ITERATIVE LEARNING ON A FIRST-ORDER PLANT: LIMITS AND SCALING

1. Model

A bake plate is one thermal node: heat capacity C, resistance R to ambient, time constant τ = RC. θ is the deviation of its temperature from the set point, u the deviation of the heater power from the holding value. Loading a wafer draws a heat flow q(t):

C dθ/dt = −θ/R + u − q(t).   (1)

Premises:
• One loading is one trial. Each trial starts at θ = 0 and has the same q(t), independent of u and θ.
• R and C are constant, and the heater does not saturate.
• θ is read without noise at intervals Δ, N times per trial. u is held constant over each interval.

Integrate (1) over one interval:

θ(j+1) = aθ(j) + b u(j) − d(j),   a = exp(−Δ/τ),   b = R(1 − a).

Here d(j) is the load term. The pulse response is b a^(j−1) for j ≥ 1, with 0 < a < 1.

The error is e = −θ. The input u(j) first acts on sample j+1, so the update from trial k to trial k+1 is shifted by one step:

u_(k+1)(j) = u_k(j) + γ e_k(j+1),   j = 0, …, N−1.

Stack e(1), …, e(N) into a vector. Let S be the N × N matrix with ones on the first subdiagonal, and P = (I − aS)^(−1). P is lower triangular with entries a^(i−j). Subtracting successive trials removes the load:

e_(k+1) = M e_k,   M = I − gP,   g = γb.   (2)

‖·‖ denotes the 2-norm of a vector and the induced norm of a matrix. Three properties are distinguished:
• Convergence: e_k → 0 for every e_0, at given N.
• Contraction: ‖M‖ < 1 at given N, so every nonzero error shrinks in every trial.
• Uniform contraction: ρ < 1, where ρ is the supremum of ‖M‖ over N.

2. Dimensional analysis

M depends on five quantities: C, R, Δ, γ and the trial duration t_f = NΔ. They contain two independent dimensions, time and power per temperature. By the Buckingham theorem there are three groups:

ε = Δ/τ (sampling),   Λ = t_f/τ (trial length),   K = γR (gain).

Then a = exp(−ε), N = Λ/ε and g = K(1 − a). The load sets e_0 and does not enter M. Each bound on the gain therefore has the form γ < f(ε, Λ)/R.

3. Convergence

M is triangular, and all its eigenvalues equal 1 − g. Its powers tend to zero iff |1 − g| < 1:

0 < g < 2,   that is   0 < K < K_conv = 2/(1 − a).   (3)

N does not appear.

4. Contraction at given N

For g ≤ 0, ‖M‖ ≥ |1 − g| ≥ 1. Take g > 0 and write any error as e = (I − aS)v. Then Me = e − gv, and

‖Me‖² − ‖e‖² = −2g vᵀe + g² vᵀv = −g vᵀ[(2 − g)I − a(S + Sᵀ)]v.

Contraction holds iff the matrix in brackets is positive definite. Put φ = π/(N+1). The eigenvectors of S + Sᵀ have components sin(jpφ) and eigenvalues 2cos(pφ), p = 1, …, N. The largest eigenvalue has p = 1, so the condition is

0 < g < g_N = 2(1 − a cos φ).   (4)

Divide by 1 − a:

K_N = 2 + 4 sin²(φ/2)/(exp(ε) − 1).   (5)

At N = 1 this equals K_conv. It falls strictly with N and tends to 2. Write γ_conv = K_conv/R and γ_N = K_N/R.

5. Uniform contraction

M is a Toeplitz matrix with the continuous symbol

m(ω) = 1 − g/(1 − a exp(−iω)),

where ω is the phase per sample. By the norm theorem for Toeplitz matrices, ‖M‖ is nondecreasing in N and tends to the maximum of |m|. That maximum is ρ.

Put w = sin²(ω/2)/sinh²(ε/2). Then |1 − a exp(−iω)|² = (1 − a)²(1 + w), and

|m|² = 1 − K(1 − a) + K(K − 1 − a)/(1 + w).   (6)

This is monotone in w. For 0 < K < 1 + a the maximum lies at ω = π, for K > 1 + a at ω = 0. With (1 − a)/(1 + a) = tanh(ε/2):

ρ = 1 − K tanh(ε/2)   for 0 < K ≤ 1 + a,
ρ = K − 1   for K ≥ 1 + a.   (7)

Hence ρ < 1 iff

0 < γb < 2(1 − a),   that is   0 < γ < 2/R.   (8)

This window is narrower than (3) by the factor 1 − a. In terms of γ it contains neither C nor Δ. At its edge, K = 2, every finite trial still contracts by (5), but ‖M‖ → 1 as N → ∞.

6. Regimes of sampling and trial length

Fast sampling, ε ≪ 1. Expand (3):

K_conv = 2/ε + 1 + ε/6 + O(ε³),   γ_conv = 2C/Δ + 1/R + O(ε/R).

The convergence limit is set by the heat capacity, the uniform limit by the loss to ambient. Their ratio is τ/Δ + 1/2 + O(ε).

Slow sampling, ε ≫ 1. Expand in a:

K_conv = 2 + 2a + O(a²),   K_N = 2 + 2a(1 − cos φ) + O(a²).

The three windows merge exponentially in ε.

Short trials: ε → 0 at fixed N. Use 1/(exp(ε) − 1) = 1/ε − 1/2 + O(ε) in (5):

γ_N = (4C/Δ) sin²(φ/2) + (2/R) cos²(φ/2) + O(ε/R).

The leading term is free of R: the plate acts as an integrator.

Long trials: N → ∞ at fixed ε. Expand the sine:

K_N − 2 = [φ²/(exp(ε) − 1)] [1 − φ²/12 + O(φ⁴)].

The excess over the uniform limit decays as 1/(N+1)².

Crossover. Define N_c, as a real number, by equality of the two terms of (5), that is K_N = 4. Then cos φ = 2 − exp(ε), and

N_c + 1 = π/arccos(2 − exp(ε)) = [π/√(2ε)] [1 − ε/3 + O(ε²)].   (9)

The crossover time is (N_c + 1)Δ ≈ π√(τΔ/2). It scales as the geometric mean of τ and Δ, so for ε → 0 it is a vanishing fraction of τ. A solution with N_c ≥ 1 exists iff a ≥ 1/2.

The same scale follows from (6). For K > 2, |m| > 1 in the band w < (K − 2)/(1 − a). Condition (5) says that ω = φ lies above this band. For small ω and ε, w ≈ (Ωτ)² with Ω = ω/Δ, so the band ends at Ω ≈ √((K − 2)/(τΔ)). Contraction is lost once half a period at this edge fits into the time (N+1)Δ.

Continuous limit: ε → 0 at fixed Λ. Now φ = πε/(Λ + ε), and

K_N = 2 + (π²ε/Λ²) [1 − ε/2 − 2ε/Λ + O(ε²)].   (10)

So K_N diverges as 1/ε at fixed N but tends to 2 at fixed duration. Refining the sampling of a given transient widens the convergence window without limit and drives the contraction window to (8).

The sampling interval Δ is varied in the plot of the three gain limits (3), (5) and (8), at fixed t_f = 60 s for a plate with assumed C = 1000 J/K and R = 0.1 K/W, and with N = t_f/Δ treated as a real number. At Δ = t_f, a single sample, γ_conv and γ_N coincide at 44.3 W/K. As Δ → 0, γ_conv grows as 2C/Δ, while γ_N passes through a shallow maximum and then falls to the uniform limit 2/R = 20 W/K.

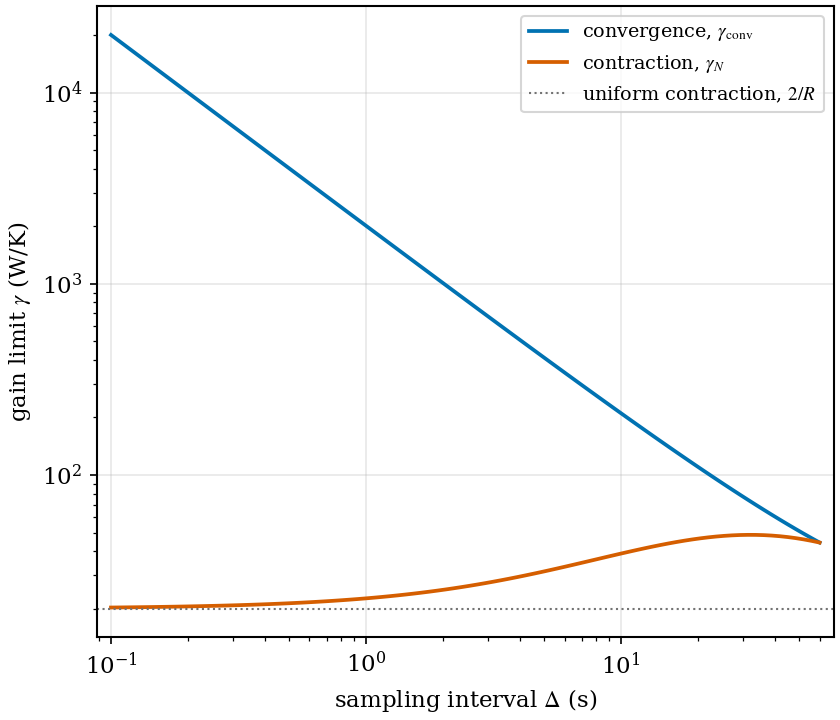

7. Regimes of the gain inside the uniform window

From ‖e_k‖ ≤ ρ^k ‖e_0‖, the bound on the error falls by a factor exp(1) every n = −1/ln ρ trials. With ρ = 1 − δ, n = 1/δ − 1/2 + O(δ).

Small gain, K → 0. Here δ = K tanh(ε/2), and

n = coth(ε/2)/K − 1/2 + O(δ).

For ε ≪ 1 the leading term is 2C/(γΔ). The maximum of |m| lies at ω = π.

Near the edge, K → 2. Here δ = 2 − K, and

n = 1/(2 − K) − 1/2 + O(δ).

The maximum of |m| lies at ω = 0, where m(0) = 1 − K < 0.

Crossover. The two branches of (7) meet at the minimum of ρ:

K* = 1 + a,   ρ* = a,   n* = τ/Δ.   (11)

At K* the last term of (6) vanishes, and |m| = a at every frequency. Halving Δ doubles n*.

The optimum lies close to the edge when ε is small: 2/K* = 1 + tanh(ε/2). If γ is tuned to K* and the true R exceeds the design value by the fraction tanh(ε/2) or more, (8) fails. The choice K = 1 tolerates any R below twice the design value. It has n = 2/ε − 1/2 + O(ε), about twice n*.

8. Large gain: growth before convergence

Take 2(1 − a) < g < 2. Learning converges, but not with uniform contraction.

Upper bound. Let D be diagonal with entries r^j, 0 < r < 1. Then DMD^(−1) is M with a replaced by ar. Choose ar = 1 − g/2. This puts the new matrix on the edge of (8), so its norm is at most 1. Since ‖D‖ ‖D^(−1)‖ = r^(−(N−1)), for every k

‖M^k‖ ≤ B = [a/(1 − g/2)]^(N−1).   (12)

For ε → 0 at fixed K and Λ, ln[a/(1 − g/2)] = (K/2 − 1)(ε + Kε²/4) + O(ε³). Multiply by N − 1 = Λ/ε − 1:

ln B = (K/2 − 1) [Λ + ε(KΛ/4 − 1)] + O(ε²).   (13)

To leading order ln B = 1 at K = 2 + 2/Λ. Below this gain the error can exceed its initial norm by at most a factor of order one. Above it the bound grows exponentially in KΛ.

Lower bound at g = 1. Here M = −aS(I − aS)^(−1), so M^N = 0 and the error vanishes after N trials. The binomial series gives

M^k = (−1)^k Σ binom(p−1, k−1) a^p S^p,   p = k, …, N−1.

For even N ≥ 4 take k = N/2. The corner entry, p = N − 1, has magnitude

G = a^(N−1) binom(N−2, N/2−1).

Stirling's formula gives

G = [(2a)^(N−1)/√(2π(N−2))] [1 − 1/(4(N−2)) + O(1/N²)].   (14)

No entry exceeds the norm, so ‖M^(N/2)‖ ≥ G. For a > 1/2, (12) gives B = (2a)^(N−1) at this gain. The two bounds share their exponential rate: the worst intermediate error grows exponentially with N although the final error is zero.

9. Peak error and the crossover at a = 1/2

The norm induced by the largest |e(j)| is the largest absolute row sum. For g > 0:

‖M‖∞ = |1 − g| + gσ,   σ = a(1 − a^(N−1))/(1 − a).

This equals 1 − g(1 − σ) for g ≤ 1 and g(1 + σ) − 1 for g ≥ 1. It is below 1 iff σ < 1 and g < 2/(1 + σ).

As N → ∞, σ → a/(1 − a). Uniform contraction of the peak error thus needs a < 1/2, and its window is then (8).

Three changes therefore coincide at a = 1/2, that is at Δ = τ ln 2. For slower sampling:
• K_N < 4 for every N, and the crossover (9) disappears.
• The gain g = 1 lies inside (8).
• The peak error can be made to contract uniformly.

10. Numbers for a model plate

Assume C = 1000 J/K and R = 0.1 K/W. All results below belong to this model. Take Δ = 2 s and N = 30. Then τ = 100 s, t_f = 60 s, ε = 0.0200, Λ = 0.600, a = 0.9802 and b = 0.00198 K/W.

Gain scales, in W/K:

Smallest ρ, (11):   19.8
Uniform limit, (8):   20
Contraction limit γ_N, (5):   25.1
Growth scale (2 + 2/Λ)/R:   53.3
Zero error after N trials, g = 1:   505
Convergence limit, (3):   1010

The convergence window is 50.5 times as wide as the uniform one. Expansion (10) gives γ_N ≈ 25.1 W/K. The crossover (9) lies at N_c = 14.6, a time of 31.2 s, so this trial is on the long side.

At K*, n = 50 trials, with a margin in R of 1.00%. At K = 1, n = 99.5 trials.

The sampling crossover is τ ln 2 = 69.3 s, longer than the whole trial. With σ = 21.8 > 1, no gain contracts every error in the peak norm. At K = 1, ‖M‖∞ = 1.41.

Changing the sampling at fixed t_f:

N      Δ (s)      γ_conv (W/K)      γ_N (W/K)      n*
1      60      44.3      44.3      1.67
6      10      210      38.8      10
30      2      1010      25.1      50
600      0.100      2.00 × 10⁴      20.3      1000

Loading transient. Assume q(t) = (Q/τ_w) exp(−t/τ_w), with Q = 5000 J and τ_w = 10 s. With u_0 = 0, (1) gives

e_0(t) = (Q/C) [τ/(τ − τ_w)] [exp(−t/τ) − exp(−t/τ_w)].

Its rms value over the 30 samples is 3.37 K. Iterating (2) gives the ratios ‖e_k‖/‖e_0‖:

K      ‖M‖      k = 1      k = 4      k = 16      k = 64
1      0.990      0.762      0.403      0.216      0.0680
1.98      0.980      0.566      0.377      0.161      0.0278
4      1.13      0.512      0.289      0.103      0.00663
10      2.53      1.97      0.674      0.101      2.15 × 10⁻⁴

The first two gains satisfy (8), so the error norm falls in every trial.

At K = 4, ‖M‖ > 1, yet this load shrinks in the first trial. Condition (4) concerns all errors, and one decreasing step does not establish it.

At K = 10, g = 0.198 lies inside (3). The error norm rises in the first trial and is below its starting value at k = 64. Throughout, (12) caps the ratio at B = 11.5.

At g = 1, a unit error in the first sample produces an error of magnitude G = 2.25 × 10⁷ in the last sample after N/2 trials, against the cap B = 3.01 × 10⁸.